Two same-spin particles in a one-dimensional harmonic trap are given a model energy density $v_\tau\tau$, with $\tau$ the kinetic energy density and no Hartree repulsion. Plain $\tau$ lifts every excitation. Using $\hat\tau=\tau-j^2/2n$ instead, with current $j$ and density $n$, undoes part of the lift. For small $v_\tau$, the undone fraction is the area under that mode's curve in (b).

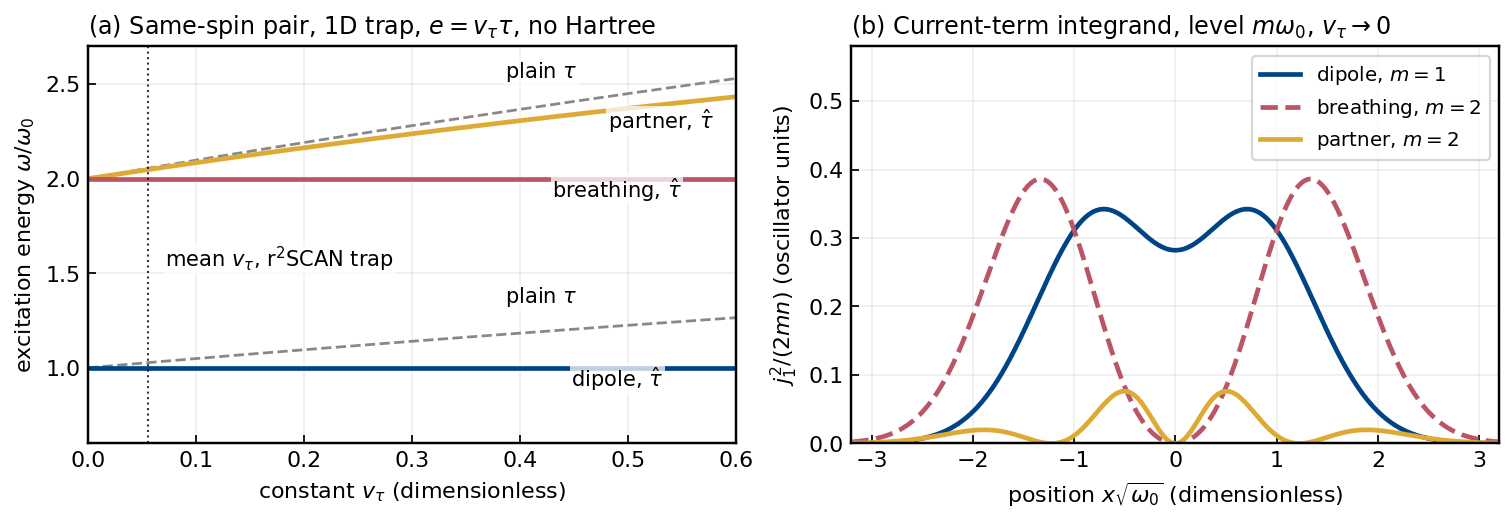

**Exercise.** The breathing mode and its partner start at the same energy. Estimate both areas in (b). Use them to predict both energies at $v_\tau=0.3$ and the partner's at $0.6$, starting from the upper grey line. Where does the rule fail, and in which direction?

**Solution.** Take each hump's area as height × width at half height.

- Breathing: $2(0.39\times1.2)\approx0.94$, close to 1. The whole lift goes, leaving $\omega=2\omega_0$, as drawn.
- Partner: $2(0.076\times0.6+0.02\times0.9)\approx0.13$. Most of the lift stays.

At $v_\tau=0.3$ the grey line has risen by 0.28, so the partner should lie at $2+0.87\times0.28\approx2.24$. The yellow curve agrees.

At 0.6 the rise is 0.53, which predicts 2.46, but the curve reads about 2.43. The rule now undoes too little: at larger $v_\tau$ the current term also mixes the partner with higher modes, pushing it down.